# Designing a narrow transmission line

A single site sits between two long chains. Electrons hop with strength $J$ along the chains and with strength $v$ between the site and either chain. They don't interact with each other. A bias shifts the left chain's band up by $J$, and the site energy $\epsilon_0$ lies midway between the two band centres. The curves give the calculated probability that an electron of energy $\varepsilon$ crosses the site.

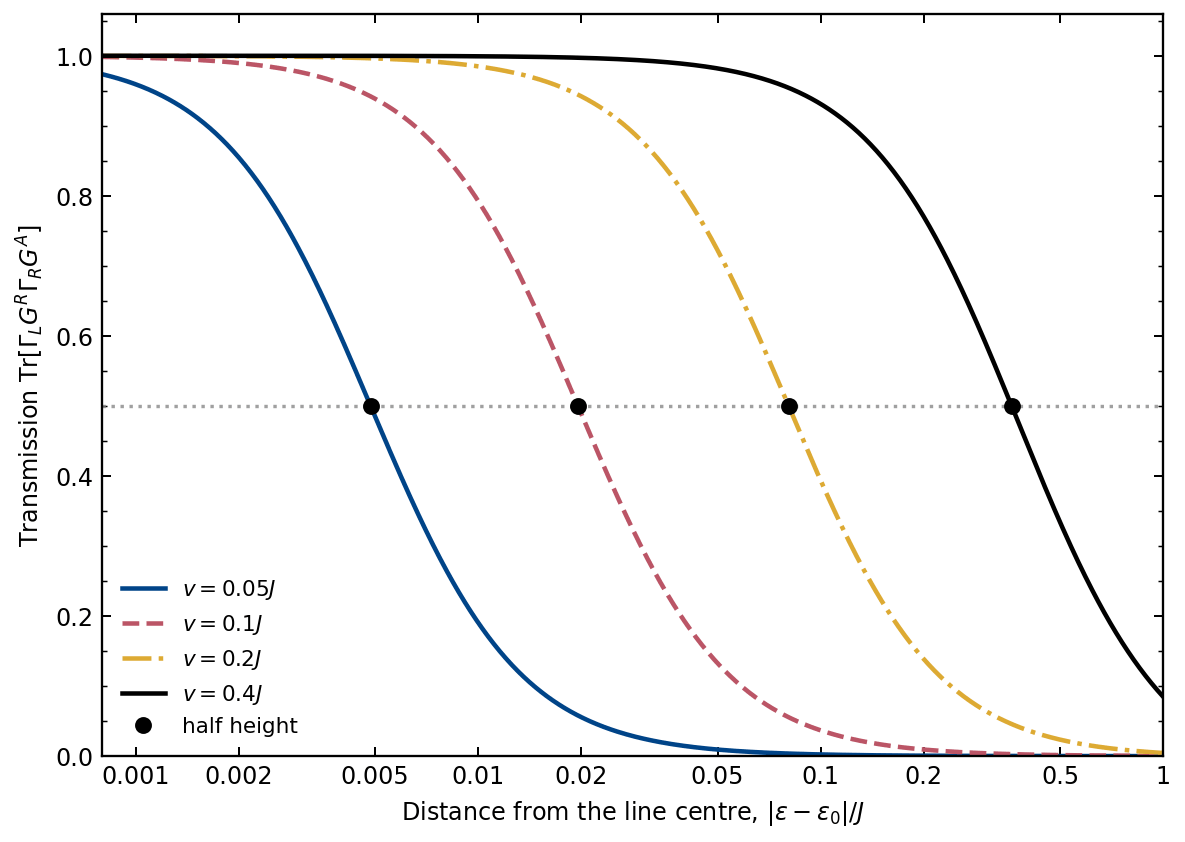

**Exercise**

Let $w$ be the distance from the line centre at which transmission falls to one half.

1. Use the blue and dashed curves to find the power $p$ in $w\propto v^p$.
2. What $v$ gives an energy filter with $w=0.001J$?
3. Predict $w$ for $v=0.4J$ from the dashed curve alone. Is the calculated line narrower or wider than your prediction?

**Solution**

**1.** The marked points lie near $0.0049J$ and $0.0195J$. Doubling $v$ multiplies $w$ by $0.0195/0.0049\approx4$, so $p=2$. This is Fermi's golden rule: the rate of escape from the site grows as $v^2$, and the linewidth is proportional to that rate.

**2.** Scaling down from the blue curve,

$$v=0.05J\sqrt{\frac{0.001}{0.0049}}\approx0.023J.$$

A filter about five times narrower needs a coupling only about 2.2 times weaker.

**3.** The square law predicts $w=4^2\times0.0195J\approx0.31J$. Find this distance on the horizontal axis and go up to the black curve: transmission there is still above one half, so the calculated line is wider.

The chains do more than let electrons escape. They also shift the site's level, by $(v^2/J^2)(\varepsilon-\epsilon_0)$. The level partly follows the electron's energy, so the effective detuning is only $(1-v^2/J^2)(\varepsilon-\epsilon_0)$. Compared with the dashed curve, this widens the line by

$$\frac{1-0.1^2}{1-0.4^2}=\frac{0.99}{0.84}\approx1.18,$$

which raises the prediction to about $0.37J$. Compare that with the black curve's marked point. The small remainder comes from the escape rate, which itself varies with energy across a line this broad.